# Moving the origin of a regular solid harmonic

Dear colleague,

A regular solid harmonic of a sum of two vectors is a finite sum of products of solid harmonics of the separate vectors. I derive this below, deduce how multipole moments depend on the origin, and apply it to the product of two spherical Gaussians in a model of N$_2$.

## 1. Premises and conventions

Let
$$R_{LM}(\mathbf r)=r^L C_{LM}(\theta,\phi),\qquad C_{LM}=\sqrt{\frac{4\pi}{2L+1}}\,Y_{LM},$$
with $L=0,1,2,\dots$ and $M=-L,\dots,L$. The $Y_{LM}$ are orthonormal and carry the Condon–Shortley phase. Angular momentum operators are in units of $\hbar$. I use four properties.

1. The $2L+1$ functions $R_{LM}$ form a basis of the homogeneous polynomials of degree $L$ that satisfy Laplace's equation.
2. $L_zR_{LM}=M R_{LM}$.
3. $L_+R_{LM}=\sqrt{(L-M)(L+M+1)}\,R_{L,M+1}$.
4. On the $z$ axis, $R_{L0}=z^L$.

With $x_\pm=x\pm iy$ as independent variables, the operators are
$$L_z=x_+\frac{\partial}{\partial x_+}-x_-\frac{\partial}{\partial x_-},\qquad L_+=2z\frac{\partial}{\partial x_-}-x_+\frac{\partial}{\partial z}.$$

Clebsch–Gordan coefficients $\langle l\,m,\,l'\,m'|L\,M\rangle$ also follow the Condon–Shortley convention.

## 2. A generating function

For a parameter $t\neq0$ define the linear form
$$p(t;\mathbf r)=z-\frac{t}{2}x_++\frac{1}{2t}x_- .$$
Write it as $p=\mathbf k\cdot\mathbf r$. Then
$$k_x=\frac12\left(\frac1t-t\right),\qquad k_y=-\frac i2\left(\frac1t+t\right),\qquad k_z=1,$$
and
$$\mathbf k\cdot\mathbf k=\frac14\left(\frac1t-t\right)^2-\frac14\left(\frac1t+t\right)^2+1=-1+1=0 .$$
Therefore $\nabla^2p^L=L(L-1)(\mathbf k\cdot\mathbf k)\,p^{L-2}=0$ for $L\ge2$, while for $L=0,1$ the Laplacian vanishes because $p^L$ is at most linear. Expand
$$p^L=\sum_{M=-L}^{L}t^M P_{LM}(\mathbf r).$$
Since $p^L$ is harmonic for every $t$, each coefficient $P_{LM}$ is harmonic. It is homogeneous of degree $L$. Each factor $t$ comes with one $x_+$ and each factor $1/t$ with one $x_-$, so $L_zP_{LM}=M P_{LM}$. By properties 1 and 2, $P_{LM}=c_{LM}R_{LM}$ with a constant $c_{LM}$.

To find the constants, apply $L_+$:
$$L_+p=\frac zt-x_+=\frac pt+\frac{\partial p}{\partial t}.$$
The second equality follows on inserting $\partial p/\partial t=-x_+/2-x_-/(2t^2)$. Because $L_+$ is a first-order differential operator,
$$L_+p^L=Lp^{L-1}\left(\frac pt+\frac{\partial p}{\partial t}\right)=\left(\frac Lt+\frac{\partial}{\partial t}\right)p^L .$$
The coefficient of $t^M$ gives $L_+P_{LM}=(L+M+1)P_{L,M+1}$. With property 3, for $M<L$,
$$\frac{c_{L,M+1}}{c_{LM}}=\sqrt{\frac{L-M}{L+M+1}} .$$
On the $z$ axis $p^L=z^L$, so property 4 gives $c_{L0}=1$. The recursion then has the solution
$$c_{LM}=\frac{L!}{\sqrt{(L+M)!\,(L-M)!}},$$
and hence
$$\frac{p(t;\mathbf r)^L}{L!}=\sum_{M=-L}^{L}\frac{t^M R_{LM}(\mathbf r)}{\sqrt{(L+M)!\,(L-M)!}}.\tag{1}$$

## 3. Adding two vectors

The form $p$ is linear, so $p(t;\mathbf a+\mathbf b)=p(t;\mathbf a)+p(t;\mathbf b)$. The binomial theorem gives
$$\frac{p(t;\mathbf a+\mathbf b)^L}{L!}=\sum_{l=0}^{L}\frac{p(t;\mathbf a)^l}{l!}\,\frac{p(t;\mathbf b)^{L-l}}{(L-l)!}.$$
Insert (1) for every power and set $l'=L-l$, $m'=M-m$. Equal powers $t^M$ on the two sides require
$$\frac{R_{LM}(\mathbf a+\mathbf b)}{\sqrt{(L+M)!(L-M)!}}=\sum_{l,m}\frac{R_{lm}(\mathbf a)\,R_{l'm'}(\mathbf b)}{\sqrt{(l+m)!(l-m)!(l'+m')!(l'-m')!}} .$$
Since $(l+m)+(l'+m')=L+M$ and $(l-m)+(l'-m')=L-M$, the factorials combine into binomial coefficients:
$$R_{LM}(\mathbf a+\mathbf b)=\sum_{l=0}^{L}\sum_m\sqrt{\binom{L+M}{l+m}\binom{L-M}{l-m}}\;R_{lm}(\mathbf a)\,R_{L-l,M-m}(\mathbf b).\tag{2}$$
Here $m$ runs over the values with $|m|\le l$ and $|M-m|\le L-l$.

## 4. The square root is a Clebsch–Gordan coefficient

Couple $l$ and $l'$ to their largest total $L=l+l'$. One product state has total projection $L$, so with the phase convention $|L\,L\rangle=|l\,l\rangle|l'\,l'\rangle$. Repeated use of $J_-|j\,\mu\rangle=\sqrt{(j+\mu)(j-\mu+1)}\,|j,\mu-1\rangle$ yields
$$J_-^{\,j-m}|j\,j\rangle=\sqrt{\frac{(2j)!\,(j-m)!}{(j+m)!}}\;|j\,m\rangle .$$
Apply $J_-^{L-M}=(J_{1-}+J_{2-})^{L-M}$ to $|L\,L\rangle$. The two lowering operators commute, so the binomial theorem holds, and projection on $|l\,m\rangle|l'\,m'\rangle$ gives
$$\langle l\,m,l'\,m'|L\,M\rangle=\binom{L-M}{l-m}\sqrt{\frac{(2l)!(l-m)!}{(l+m)!}\,\frac{(2l')!(l'-m')!}{(l'+m')!}\,\frac{(L+M)!}{(2L)!(L-M)!}} .$$
Take the binomial coefficient under the root as its square and cancel factorials:
$$\langle l\,m,l'\,m'|L\,M\rangle=\sqrt{\binom{L+M}{l+m}\binom{L-M}{l-m}\bigg/\binom{2L}{2l}} .\tag{3}$$
Substituting (3) in (2) proves the translation theorem:
$$\boxed{R_{LM}(\mathbf a+\mathbf b)=\sum_{l=0}^{L}\sqrt{\binom{2L}{2l}}\sum_m\langle l\,m,\,L-l\;M-m|L\,M\rangle\,R_{lm}(\mathbf a)\,R_{L-l,M-m}(\mathbf b)}\tag{4}$$
No condition on the lengths of $\mathbf a$ and $\mathbf b$ was used.

## 5. Which multipole moments depend on the origin

Let $\rho(\mathbf r)$ be a distribution with $\int|\rho|\,r^k\,d^3r$ finite for $k=0,\dots,L$. Its moments about an origin $\mathbf O$ are
$$Q_{LM}[\mathbf O]=\int\rho(\mathbf r)\,R_{LM}(\mathbf r-\mathbf O)\,d^3r .$$
Move the origin to $\mathbf O+\mathbf d$. Put $\mathbf a=-\mathbf d$ and $\mathbf b=\mathbf r-\mathbf O$ in (4), and use $R_{lm}(-\mathbf d)=(-1)^lR_{lm}(\mathbf d)$:
$$Q_{LM}[\mathbf O+\mathbf d]=\sum_{l=0}^{L}(-1)^l\sqrt{\binom{2L}{2l}}\sum_m\langle l\,m,\,L-l\;M-m|L\,M\rangle R_{lm}(\mathbf d)\,Q_{L-l,M-m}[\mathbf O].\tag{5}$$

Suppose that all moments of rank below $n$ vanish about $\mathbf O$ and that some $Q_{nM}[\mathbf O]$ does not. For $L=n$ the term $l=0$ alone survives in (5), and $Q_{nM}[\mathbf O+\mathbf d]=Q_{nM}[\mathbf O]$. The lowest nonvanishing multipole is independent of the origin.

Every higher multipole, taken as its full set of $2L+1$ components, does depend on the origin. To see this, collect the components in
$$q_L(t;\mathbf O)=\sum_M\frac{t^MQ_{LM}[\mathbf O]}{\sqrt{(L+M)!(L-M)!}}=\int\rho(\mathbf r)\,\frac{p(t;\mathbf r-\mathbf O)^L}{L!}\,d^3r .$$
The binomial theorem gives
$$q_L(t;\mathbf O+\mathbf d)=\sum_{k=n}^{L}\frac{[-p(t;\mathbf d)]^{L-k}}{(L-k)!}\,q_k(t;\mathbf O).$$
Set $\mathbf d=s\,\mathbf e$ with a fixed real unit vector $\mathbf e$. For $L>n$ the coefficient of the highest power, $s^{L-n}$, is $[-p(t;\mathbf e)]^{L-n}q_n(t;\mathbf O)/(L-n)!$. Both factors are nonzero finite sums of powers of $t$, and the product of two such sums is nonzero, because their highest powers multiply to a term that nothing cancels. So $q_L$ is a nonconstant polynomial in $s$, which proves the claim. A single component may still stay fixed: a shift along $z$ leaves $Q_{11}$ unchanged, since $R_{11}(s\,\mathbf e_z)=0$.

## 6. Two spherical Gaussians

Take normalised spherical Gaussians with exponents $\alpha$ on centre $\mathbf A$ and $\beta$ on centre $\mathbf B$:
$$g_\alpha(\mathbf r-\mathbf A)=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha|\mathbf r-\mathbf A|^2},$$
and likewise $g_\beta(\mathbf r-\mathbf B)$. Let $\gamma=\alpha+\beta$ and $\mathbf P=(\alpha\mathbf A+\beta\mathbf B)/\gamma$. Completing the square gives
$$\alpha|\mathbf r-\mathbf A|^2+\beta|\mathbf r-\mathbf B|^2=\gamma|\mathbf r-\mathbf P|^2+\frac{\alpha\beta}{\gamma}|\mathbf A-\mathbf B|^2 .$$
The product $\rho=g_\alpha g_\beta$ is thus one spherical Gaussian about $\mathbf P$. With $d_{AB}=|\mathbf A-\mathbf B|$ its integral is
$$S=\left(\frac{2\sqrt{\alpha\beta}}{\gamma}\right)^{3/2}\exp\left(-\frac{\alpha\beta}{\gamma}d_{AB}^2\right).$$
About $\mathbf P$ the angular integral removes every moment with $L>0$. In (5), started from $\mathbf P$, the term $l=L$ alone remains, so
$$Q_{LM}[\mathbf O]=S\,R_{LM}(\mathbf P-\mathbf O).\tag{6}$$

## 7. Numbers for a model of N$_2$

Place the two nitrogen centres on the $z$ axis, $\mathbf A$ at $-d_{AB}/2$ and $\mathbf B$ at $+d_{AB}/2$. The model has an assumed separation $d_{AB}=$ 1.1 Å and assumed exponents $\alpha=$ 4.0 Å$^{-2}$ and $\beta=$ 1.0 Å$^{-2}$. The moments are those of the product $\rho$, without a factor of charge.

First take the origin at $\mathbf A$. There $\mathbf P-\mathbf A$ points along $+z$ with length $u=\beta d_{AB}/\gamma=$ 0.220 Å, and (6) gives $Q_{L0}[\mathbf A]=S\,u^L$. Now move the origin to the bond midpoint, a shift $d=d_{AB}/2$ along $+z$. Since $R_{lm}(d\,\mathbf e_z)=d^l\delta_{m0}$, and by (3) the coefficient for $M=m=0$ is $\binom Ll$, equation (5) becomes
$$Q_{10}[\text{mid}]=Q_{10}[\mathbf A]-d\,Q_{00},\qquad Q_{20}[\text{mid}]=Q_{20}[\mathbf A]-2d\,Q_{10}[\mathbf A]+d^2Q_{00}.$$

| Moment | About $\mathbf A$ | About the midpoint |
|---|---|---|
| $Q_{00}$ | 0.272 | 0.272 |
| $Q_{10}$ (Å) | 0.0598 | −0.0897 |
| $Q_{20}$ (Å$^2$) | 0.0132 | 0.0296 |

The three terms of $Q_{20}[\text{mid}]$ are, in order, 0.0132 Å$^2$, −0.0658 Å$^2$ and 0.0822 Å$^2$. Direct integration of the Gaussian product about the midpoint gives the same three moments. The monopole, which is the lowest nonvanishing multipole here, keeps its value; the dipole moment changes sign and the quadrupole moment grows.

The dipole moment falls along a straight line and crosses zero when the origin reaches $\mathbf P$. The figure shows the three moments, each in its own power of Å, against the shift $s$ of the origin from $\mathbf A$ towards $\mathbf B$, with $d_{AB}=$ 1.1 Å, $\alpha=$ 4.0 Å$^{-2}$ and $\beta=$ 1.0 Å$^{-2}$ held fixed. The monopole stays level, while the quadrupole moment follows a parabola that touches zero at $\mathbf P$ and has risen above its starting value by the midpoint.

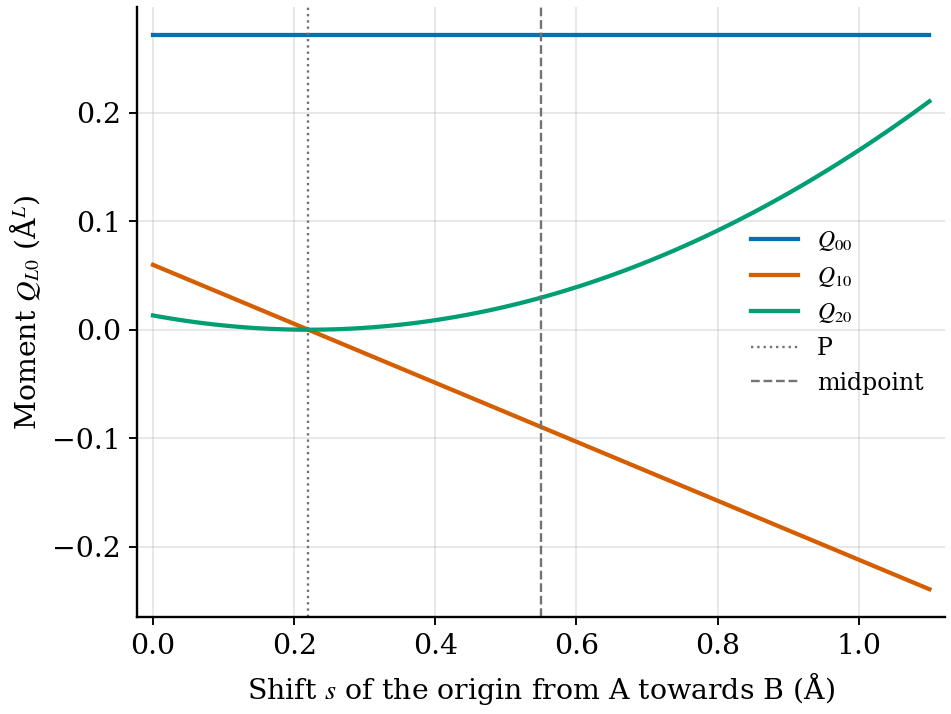

